# Coherent cutoff pitch: what happens when one condition changes?

**Lecturer:** Here is the question. An ArF water-immersion scanner works at a vacuum wavelength $\lambda$ of 193 nm with numerical aperture NA = 1.35. One plane wave illuminates a grating of equal lines and spaces. Its undiffracted order arrives at pupil coordinate $s_0$ = 1.20, displaced along the direction in which the grating repeats. Predict the sign and size of the change in the smallest resolved pitch when, starting each time from this setting:

1. $s_0$ is lowered by 0.10;
2. NA is lowered by 0.10;
3. the grating is given a quarter turn while the illumination stays put;
4. the liquid's refractive index rises from an assumed 1.44 to an assumed 1.60, with NA and $s_0$ held;
5. $s_0$ is raised to 1.40.

**Student:** I object before we start. You call $s_0$ a pupil coordinate, but if it is the sine of an angle, it cannot be 1.20.

**Lecturer:** It is the sine multiplied by the refractive index: $s=n\sin\theta$, measured on the image side. The numerical aperture is the largest such value that the pupil passes. Pitches are also image-side pitches, so the reduction ratio is already included.

## The rule

**Student:** Then where does the cutoff come from?

**Lecturer:** Take a thin mask with clear and opaque stripes, a scalar field, and an ideal, focused lens. The pupil passes $|s|\le\mathrm{NA}$ unchanged, including its rim, and blocks everything else. With $x=0$ at the centre of a clear stripe, the mask transmission is

$$t(x)=\sum_m c_m e^{2\pi i m x/p},\qquad c_0=\frac12,\qquad c_m=\frac{\sin(\pi m/2)}{\pi m}\quad(m\ne0).$$

The illumination contributes a factor $e^{2\pi i s_0x/\lambda}$. Multiplying the two puts order $m$ at

$$s_m=s_0+\frac{m\lambda}{p}.$$

I call the grating resolved if the image intensity has a Fourier component of period $p$.

**Student:** Couldn't two higher orders produce that component without the zero order?

**Lecturer:** Two orders $m$ and $m'$ interfere with period $p/|m-m'|$, so period $p$ requires neighbouring orders. One of two neighbours is even, and every even order except zero has zero amplitude here. The pair must therefore be the zero order and a first order. Each such pair contributes $c_0c_{\pm1}=1/(2\pi)$ to the component $e^{2\pi i x/p}$. The contributions have the same sign, so they cannot cancel.

**Student:** So the zero order must pass, and at least one first order must pass too.

**Lecturer:** Yes. For $0\le s_0\le\mathrm{NA}$, the order $m=-1$ has the larger room. It moves from $s_0$ across the pupil towards the opposite rim, and it passes if $s_0-\lambda/p\ge-\mathrm{NA}$. For negative $s_0$, the order $m=+1$ takes that role. Together,

$$p_{\min}=\frac{\lambda}{\mathrm{NA}+|s_0|},\qquad |s_0|\le\mathrm{NA}.$$

With the half-pitch written as $p_{\min}/2=k_1\lambda/\mathrm{NA}$, this becomes

$$k_1=\frac{1}{2\,(1+|s_0|/\mathrm{NA})}.$$

It gives $k_1=1/2$ on axis and $k_1=1/4$ at the pupil edge. In our setting, $p_{\min}$ is 75.7 nm and $k_1$ is 0.265.

## Changes 1 and 2: less tilt or a smaller pupil

**Student:** For change 1, the zero order moves towards the centre. The first order then has less distance to travel before it reaches the far rim. A shorter distance means a smaller $\lambda/p$, so the cutoff pitch rises.

**Lecturer:** And change 2?

**Student:** The far rim moves inwards, so the pitch rises again. But I expect a larger effect, because NA describes the whole lens and $s_0$ describes just one wave.

**Lecturer:** Look at the distance that matters. It runs from the zero order to the far rim and equals $\mathrm{NA}+s_0$. Lowering either term by $\delta$ shortens it by $\delta$. The near rim also moves in change 2, but the zero order still lies inside it, since 1.20 is below 1.25. The two effects on pitch must be equal.

**Student:** Let me calculate. Both changes multiply the cutoff by

$$\frac{\mathrm{NA}+s_0}{\mathrm{NA}+s_0-\delta}.$$

The pitch goes from 75.7 nm to 78.8 nm, an increase of 3.09 nm or 4.1 percent. The same numbers hold for both changes. Then $k_1$ must rise equally in both.

**Lecturer:** Reason from the ratio $s_0/\mathrm{NA}$. Which way does it move?

**Student:** Lowering $s_0$ lowers the ratio, so $k_1$ rises. Lowering NA raises the ratio, so $k_1$ falls. But that sounds contradictory: how can $k_1$ fall while the resolved pitch gets coarser?

**Lecturer:** Because $k_1$ measures the half-pitch in units of $\lambda/\mathrm{NA}$, and change 2 enlarges that unit. Starting from 0.265, $k_1$ becomes 0.276 in change 1 and 0.255 in change 2. In the second case, the factor for $k_1$ is 0.964, while the factor for $\lambda/\mathrm{NA}$ is 1.08. Their product is 1.04, the same pitch factor you found. A lower $k_1$ therefore does not imply a finer pitch when NA has changed.

## Change 3: a quarter turn of the grating

**Student:** Now the tilt lies along the lines. The grating spreads its orders across the tilt, so the tilt should drop out. I predict the on-axis cutoff $\lambda/\mathrm{NA}$, which is 143 nm.

**Lecturer:** The sign is right: the pitch gets coarser. To judge the size, draw the pupil in words. It is a disk of radius NA. Where is the zero order, and along which line do the others lie?

**Student:** The zero order is at $(0,s_0)$. The others are at $(m\lambda/p,s_0)$, along a chord near the top of the disk. The chord is shorter than the diameter, so the first orders have less room than they would on axis. The cutoff must be coarser than my on-axis value.

**Lecturer:** Now calculate where they meet the rim.

**Student:** Both first orders reach it together when

$$\left(\frac{\lambda}{p}\right)^2+s_0^2=\mathrm{NA}^2,$$

so

$$p_{\min,\perp}=\frac{\lambda}{\sqrt{\mathrm{NA}^2-s_0^2}}.$$

That is 312 nm. Compared with the original orientation, the factor is

$$\frac{p_{\min,\perp}}{p_{\min}}=\sqrt{\frac{\mathrm{NA}+s_0}{\mathrm{NA}-s_0}},$$

or 4.12. The tilt that helps one orientation hurts the other.

**Lecturer:** And the factor shows why the position near the rim matters. As $s_0$ approaches NA from below, the denominator $\mathrm{NA}-s_0$ approaches zero. The turned grating's cutoff grows without bound, while the original grating's cutoff approaches $\lambda/(2\mathrm{NA})$.

$s_0$ runs along the horizontal axis, and the curves give the cutoff pitch for the two orientations, with $\lambda$ held at 193 nm and NA at 1.35. They start together on axis, then part: the original grating's cutoff falls slowly, while the turned grating's cutoff climbs ever more steeply towards the rim. At the marked setting, $s_0$ = 1.20, they already differ by the factor 4.12.

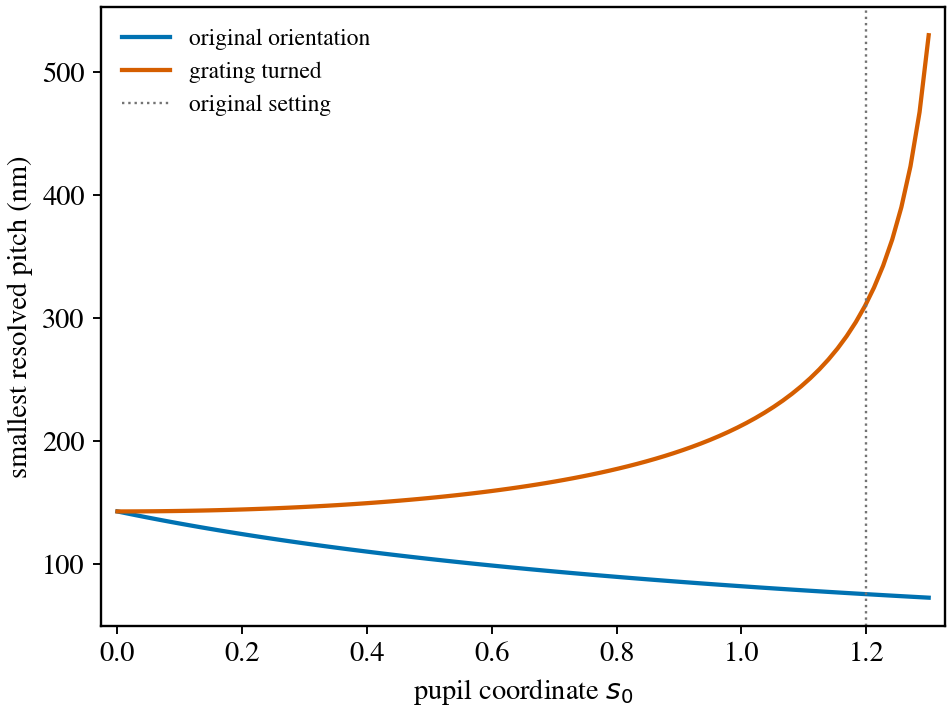

## Change 4: a liquid of higher index

**Student:** This one must improve resolution. The wavelength in the liquid is $\lambda/n$, so a higher index gives shorter waves and finer fringes.

**Lecturer:** Shorter waves give finer fringes if the angles stay the same. Do they, with NA and $s_0$ held?

**Student:** No. Since $s=n\sin\theta$ is fixed, a higher $n$ means a smaller $\sin\theta$. The waves are shorter, but they cross at a smaller angle. I now predict that the two effects cancel.

**Lecturer:** Check it at the cutoff, where one wave arrives from $s_0$ and the other from the opposite rim.

**Student:** Their angles to the axis are $\theta_0=\arcsin(s_0/n)$ and $\theta_1=\arcsin(\mathrm{NA}/n)$, on opposite sides. The fringe period is

$$\frac{\lambda/n}{\sin\theta_0+\sin\theta_1}
=\frac{\lambda}{s_0+\mathrm{NA}}.$$

When the assumed index rises from 1.44 to 1.60, $\theta_0$ falls from 56.4° to 48.6°, and $\theta_1$ falls from 69.6° to 57.5°. The cutoff stays at 75.7 nm. The change is zero.

**Lecturer:** So the index acts on this cutoff through NA and $s_0$. With both held, it has no separate effect.

## Change 5: the wave leaves the pupil

**Student:** I'll raise $s_0$ to 1.40 and put it into the formula. The cutoff falls to 70.2 nm. More tilt, finer pitch.

**Lecturer:** Which condition came with the formula?

**Student:** $|s_0|\le\mathrm{NA}$. Here 1.40 exceeds 1.35, so the zero order is blocked. But a coarser grating has closely spaced orders, and several of them could still enter. Surely it becomes resolved at some larger pitch?

**Lecturer:** Use the amplitudes. Which orders remain?

**Student:** The nonzero even orders have no amplitude, and the zero order is blocked. That leaves odd orders. Any two odd numbers differ by an even number, so their fringes have periods $p/2$, $p/4$ and so on. There is no component of period $p$, whatever the pitch.

**Lecturer:** You can see the same thing by shifting the image by half a pitch. Every odd-order factor $e^{2\pi imx/p}$ changes sign. The common illumination factor changes by a phase, and the intensity stays the same. The image therefore repeats every half-pitch, or is uniform if fewer than two orders pass.

**Student:** So the formula promised a small improvement, and the actual result is that this grating is not resolved at any pitch.

**Lecturer:** Under our definition of resolved, yes. The change is a loss of the cutoff itself, not a shift to a smaller value.

## The answers together

| Condition | Smallest resolved pitch (nm) | Change from the original (nm) | $k_1$ |
|---|---:|---:|---:|
| Original setting | 75.7 | 0 | 0.265 |
| 1. $s_0$ lowered to 1.10 | 78.8 | +3.09 | 0.276 |
| 2. NA lowered to 1.25 | 78.8 | +3.09 | 0.255 |
| 3. Grating turned | 312 | +236 | 1.09 |
| 4. Index raised, NA and $s_0$ held | 75.7 | 0 | 0.265 |
| 5. $s_0$ raised to 1.40 | none | not resolved at any pitch | none |

**Student:** Then I should find the zero order first, check that it passes, and measure its distance to the rim along the direction in which the grating spreads its orders.

**Lecturer:** In both directions along that line, and take the longer distance. If its length is $D$, the cutoff is $\lambda/D$. For the original orientation $D=\mathrm{NA}+|s_0|$; for the turned grating $D=\sqrt{\mathrm{NA}^2-s_0^2}$. Each answer with a finite cutoff follows from how the change affects $D$.